# Leading finite nuclear size shift

A nucleus whose charge is spread over a finite volume binds an electron less strongly than a point nucleus of the same charge. To first order in the change of potential, and to lowest order in the nuclear size, the energy shift is

$$
\Delta E=\frac{2\pi}{3}\,\alpha\hbar c\sum_A Z_A r_A^2\,\Big\langle\sum_i\delta^3(\mathbf r_i-\mathbf R_A)\Big\rangle ,
$$

and for an $nS$ level of a one-electron atom

$$
\Delta E_{nS}=\frac{2}{3}\,\frac{(Z\alpha)^4\mu^3c^4r_N^2}{\hbar^2n^3}.
$$

With $\hbar=c=1$ the second formula reads $\tfrac23(Z\alpha)^4\mu^3r_N^2/n^3$. The sections below derive both formulas and apply the second to the 1S–2S interval of hydrogen.

## Premises and conventions

1. The electrons are nonrelativistic. The unperturbed Hamiltonian contains point nuclei at positions $\mathbf R_A$, and an electron at distance $r$ from nucleus $A$ has potential energy $-Z_A\alpha\hbar c/r$. In SI units $\alpha\hbar c=e^2/(4\pi\varepsilon_0)$.
2. In a molecule the nuclei are clamped. In a one-electron atom $\mathbf r$ is the electron–nucleus separation, and the kinetic energy contains the reduced mass $\mu$.
3. Nucleus $A$ has a static, spherically symmetric charge density $Z_Ae\,\rho_A(s)$, where $s$ is the distance from its centre. The profile is non-negative and normalised, $\int\rho_A\,d^3s=1$.
4. The charge radius $r_A$ is the root-mean-square radius, $r_A^2=\langle s^2\rangle_A=\int s^2\rho_A(s)\,d^3s$, and it is finite. For a single nucleus it is written $r_N$, and for the proton $r_p$.
5. Charge distributions of different nuclei do not overlap. By Newton's shell theorem the repulsion between nuclei then equals that of point charges, so the electron–nucleus attraction is the part that changes.
6. The energy is taken to first order in the change of potential. The state is nondegenerate, or it is distinguished from its degenerate partners by a symmetry that the perturbation conserves.
7. The electron density, averaged over directions around each nucleus, is bounded and is continuous at the nucleus.

"Shape" below means the radial profile $\rho_A(s)$. The phrase "leading order" means first order in the perturbation and lowest order in the nuclear size.

## Step 1: the perturbing potential

Consider one nucleus and drop the index $A$. Divide its charge into thin spherical shells. By Newton's theorem, a shell of radius $s$ carrying unit charge produces the potential $1/s$ inside and $1/r$ outside, in units where a unit point charge produces $1/r$. The electron's potential energy in the field of the extended nucleus is therefore

$$
V_{\rm ext}(r)=-Z\alpha\hbar c\left[\int_{s<r}\frac{\rho(s)}{r}\,d^3s+\int_{s>r}\frac{\rho(s)}{s}\,d^3s\right].
$$

Since $\rho$ is normalised, the point-nucleus energy can be written as

$$
-\frac{Z\alpha\hbar c}{r}=-Z\alpha\hbar c\left[\int_{s<r}\frac{\rho(s)}{r}\,d^3s+\int_{s>r}\frac{\rho(s)}{r}\,d^3s\right].
$$

Subtracting the second expression from the first cancels the shells with $s<r$ and leaves

$$
\delta V(r)=Z\alpha\hbar c\int_{s>r}\rho(s)\left(\frac1r-\frac1s\right)d^3s\;\ge 0 .
$$

The integrand is non-negative because $s>r$. The perturbation is thus repulsive relative to the point nucleus, and it vanishes at any radius that encloses the whole nuclear charge.

## Step 2: the first-order energy

Define the electron density

$$
n(\mathbf r)=\Big\langle\sum_i\delta^3(\mathbf r_i-\mathbf r)\Big\rangle .
$$

The perturbation is a sum of one-electron potentials, so its expectation value is an integral over this density. As $\delta V$ depends on distance alone, $n$ may be replaced by its average $\bar n(r)$ over directions around the nucleus. Insert $\delta V$ and exchange the order of integration, which is permitted because the integrand is non-negative:

$$
\Delta E^{(1)}=Z\alpha\hbar c\int d^3s\,\rho(s)\int_{r<s}d^3r\;\bar n(r)\left(\frac1r-\frac1s\right).
$$

The inner integral is the contribution of one charged shell. Its weight, integrated without the electron density, is

$$
\int_{r<s}\left(\frac1r-\frac1s\right)d^3r
=4\pi\int_0^s\left(r-\frac{r^2}{s}\right)dr
=4\pi\left(\frac{s^2}{2}-\frac{s^2}{3}\right)
=\frac{2\pi}{3}s^2 .
$$

This is the origin of the factor $2\pi/3$. Let $M(s)$ denote the average of $\bar n(r)$ over the ball $r<s$, taken with the positive weight $1/r-1/s$. Then

$$
\Delta E^{(1)}=\frac{2\pi}{3}Z\alpha\hbar c\int\rho(s)\,s^2M(s)\,d^3s .
$$

No approximation beyond first-order perturbation theory has entered so far.

## Step 3: the limit of a small nucleus

Shrink the nucleus without changing the form of its profile: $\rho_\lambda(s)=\lambda^{-3}\rho(s/\lambda)$ with $\lambda\to0$. The substitution $s=\lambda\sigma$ gives

$$
\frac{\Delta E^{(1)}_\lambda}{\lambda^2}=\frac{2\pi}{3}Z\alpha\hbar c\int\rho(\sigma)\,\sigma^2M(\lambda\sigma)\,d^3\sigma .
$$

By premise 7, $M$ is bounded, and $M(\lambda\sigma)\to\bar n(0)$ for each fixed $\sigma$. The second moment of $\rho$ is finite, so the dominated convergence theorem allows the limit to be taken under the integral:

$$
\lim_{\lambda\to0}\frac{\Delta E^{(1)}_\lambda}{\lambda^2}=\frac{2\pi}{3}Z\alpha\hbar c\,\langle s^2\rangle\,\bar n(0).
$$

The profile enters this limit through its second moment alone. Two profiles with equal $\langle s^2\rangle$ give the same leading shift, which is the precise meaning of shape independence.

The three curves differ in height and reach but enclose the same area, and this area fixes the leading shift. They show the perturbing potential weighted with $r^2$ for three assumed profiles, a thin shell, a uniform ball and an exponential, all with the same root-mean-square radius $r_N$. The shell gives the highest curve, which ends at $r=r_N$, while the exponential profile gives the lowest peak and the longest tail.

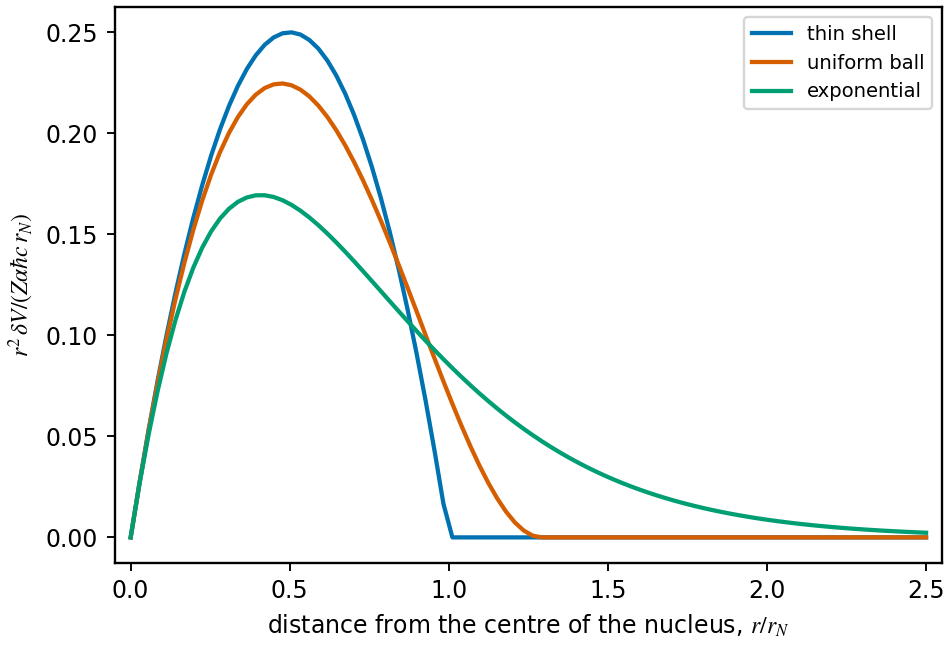

Restoring the nuclear index, using $\bar n_A(0)=\langle\sum_i\delta^3(\mathbf r_i-\mathbf R_A)\rangle$ and summing over nuclei gives the first formula of this page. The sum is justified because the first-order energy is linear in the perturbation.

## Step 4: the same operator in momentum space

The form factor of the nucleus is the Fourier transform of its profile. Averaging the plane wave over directions gives

$$
F(q)=\int\rho(s)\,e^{-i\mathbf q\cdot\mathbf s}\,d^3s=\int\rho(s)\,\frac{\sin qs}{qs}\,d^3s .
$$

For small $qs$ one has $\sin(qs)/(qs)=1-q^2s^2/6+\dots$. Hence $F(q)=1-q^2r_N^2/6+\dots$ for a profile with finite higher moments, and

$$
r_N^2=-6\left.\frac{dF}{d(q^2)}\right|_{q^2=0}.
$$

The Fourier transform of $1/r$ is $4\pi/q^2$, and the potential of an extended charge is a convolution of $\rho$ with $1/r$. The convolution theorem therefore gives

$$
\delta\tilde V(q)=\frac{4\pi Z\alpha\hbar c}{q^2}\,[1-F(q)]\;\longrightarrow\;\frac{2\pi}{3}Z\alpha\hbar c\,r_N^2\qquad(q\to0).
$$

A constant in momentum space is a delta function in position space. The leading effective operator is thus

$$
\delta V_{\rm eff}(\mathbf r)=\frac{2\pi}{3}Z\alpha\hbar c\,r_N^2\,\delta^3(\mathbf r),
$$

in agreement with Step 3. Its coefficient is fixed by the slope of the form factor at $q^2=0$.

## Step 5: the density of an $nS$ state at the nucleus

For one electron, $\bar n(0)=|\psi(0)|^2$. Define the length

$$
a=\frac{\hbar}{Z\alpha\mu c},\qquad\text{so that}\qquad \frac{\hbar^2}{\mu a}=Z\alpha\hbar c .
$$

With $E_n=-\hbar^2/(2\mu n^2a^2)$, the Schrödinger equation for a spherically symmetric state is

$$
\psi''+\frac2r\psi'+\frac{2}{ar}\psi-\frac{1}{n^2a^2}\psi=0 .
$$

Set $x=2r/(na)$ and $\psi=Ne^{-x/2}w(x)$. The terms $\pm w/4$ cancel, and multiplication by $x$ leaves

$$
x\,w''+(2-x)\,w'+(n-1)\,w=0 .
$$

The polynomial solution is the associated Laguerre polynomial $w=L^{1}_{n-1}(x)$, with $L^1_{n-1}(0)=n$.

The normalisation requires the integral of $x^2e^{-x}w^2$. Two standard properties supply it:

- the recurrence $xL^1_{n-1}=2n\,L^1_{n-1}-n\,L^1_n-n\,L^1_{n-2}$, where the last term is absent for $n=1$;
- orthogonality with weight $xe^{-x}$, together with $\int_0^\infty xe^{-x}[L^1_{n-1}]^2dx=n$.

Replace one factor $xL^1_{n-1}$ by the recurrence. The terms containing neighbouring polynomials integrate to zero, so

$$
\int_0^\infty x^2e^{-x}[L^1_{n-1}(x)]^2dx=2n\cdot n=2n^2 .
$$

Normalisation in three dimensions then reads

$$
1=4\pi N^2\left(\frac{na}{2}\right)^3 2n^2=\pi n^5a^3N^2 .
$$

At the origin $\psi(0)=Nn$, and therefore

$$
|\psi_{nS}(0)|^2=N^2n^2=\frac{1}{\pi n^3a^3}=\frac{1}{\pi n^3}\left(\frac{Z\alpha\mu c}{\hbar}\right)^3 .
$$

States with orbital angular momentum $l>0$ behave as $r^l$ near the origin. Their density at the nucleus is zero, so the delta-function term gives them no shift.

## Step 6: the hydrogenic shift

The perturbation is spherically symmetric and independent of spin. It does not mix an $nS$ state with degenerate states of other $l$, and it does not mix the two spin directions, so premise 6 is satisfied. Inserting the contact density gives

$$
\Delta E_{nS}=\frac{2\pi}{3}Z\alpha\hbar c\,r_N^2\cdot\frac{1}{\pi n^3}\left(\frac{Z\alpha\mu c}{\hbar}\right)^3
=\frac23\,\frac{(Z\alpha)^4\mu^3c^4r_N^2}{\hbar^2n^3}.
$$

One factor $Z\alpha$ comes from the strength of the nuclear potential and three come from the density at the nucleus. The cube of the reduced mass also comes from that density.

## Step 7: a bound on the shape dependence

For the 1S and 2S states the density is known at every distance, so the replacement of $\bar n(r)$ by $\bar n(0)$ can be bounded. With $y=r/a$,

$$
\frac{|\psi_{1S}(r)|^2}{|\psi_{1S}(0)|^2}=e^{-2y},\qquad
\frac{|\psi_{2S}(r)|^2}{|\psi_{2S}(0)|^2}=\left(1-\frac y2\right)^2e^{-y}.
$$

Both ratios lie between $1-2y$ and $1$ for $y\ge0$:

- For 1S this follows from $e^{-2y}\ge1-2y$ and $e^{-2y}\le1$.
- For 2S and $y\le1$, both $(1-y/2)^2$ and $e^{-y}$ are at least $1-y$. Their product is at least $(1-y)^2\ge1-2y$. For $y>1$ the lower bound is negative and holds trivially.
- The upper bound for 2S follows from $|1-y/2|\le e^{y/2}$.

The linear term requires one more shell integral:

$$
\int_{r<s}r\left(\frac1r-\frac1s\right)d^3r=4\pi\left(\frac{s^3}{3}-\frac{s^3}{4}\right)=\frac{\pi}{3}s^3 .
$$

Multiply it by $2/a$, average over the profile, and compare with $(2\pi/3)\langle s^2\rangle$. For a profile with finite third moment this gives

$$
\Delta E_{nS}\,(1-\eta)\;\le\;\Delta E^{(1)}_{nS}\;\le\;\Delta E_{nS},\qquad
\eta=\frac{\langle s^3\rangle}{a\,\langle s^2\rangle},\qquad n=1,2 .
$$

The shape can therefore change the first-order energy by at most the fraction $\eta$. This bound concerns the first-order energy; second-order terms in $\delta V$ lie outside premise 6.

## Numerical illustration: hydrogen 1S–2S

Take $Z=1$ and the given proton charge radius $r_p=$ 0.84 fm. The reduced mass is $\mu=m_em_p/(m_e+m_p)$, which gives $a=$ 0.052947 nm. The formula of Step 6 yields:

| Level | Shift (eV) | Shift divided by $h$ (MHz) |
|---|---|---|
| 1S | 4.56 × 10⁻⁹ | 1.10 |
| 2S | 5.70 × 10⁻¹⁰ | 0.138 |

Both levels move up, and the 1S level moves eight times as far as the 2S level. The interval $E_{2S}-E_{1S}$ therefore shrinks:

$$
\Delta\nu_{1S\text{-}2S}=\frac{\Delta E_{2S}-\Delta E_{1S}}{h}=-\frac78\,\frac{\Delta E_{1S}}{h}.
$$

Its value is −0.966 MHz.

The bound of Step 7 can be evaluated for three assumed model profiles, each with the same root-mean-square radius $r_p$:

| Assumed profile | Size parameter | $\langle s^3\rangle/\langle s^2\rangle$ | $\eta$ |
|---|---|---|---|
| Thin shell | radius $r_p$ | $r_p$ | 1.59 × 10⁻⁵ |
| Uniform ball | radius $R_b=\sqrt{5/3}\,r_p$ | $5R_b/6$ | 1.71 × 10⁻⁵ |
| Exponential, $\rho\propto e^{-s/b}$ | $b=r_p/\sqrt{12}$ | $5b$ | 2.29 × 10⁻⁵ |

By the two-sided bound, the first-order shift of the interval differs from the leading result by at most $\eta\,\Delta E_{1S}/h$. For the exponential profile, which has the largest $\eta$ of the three, this is 25.3 Hz. Within first-order perturbation theory, the leading shift of the 1S–2S interval for $r_p=$ 0.84 fm is thus −0.966 MHz, with the three profiles agreeing to within that bound.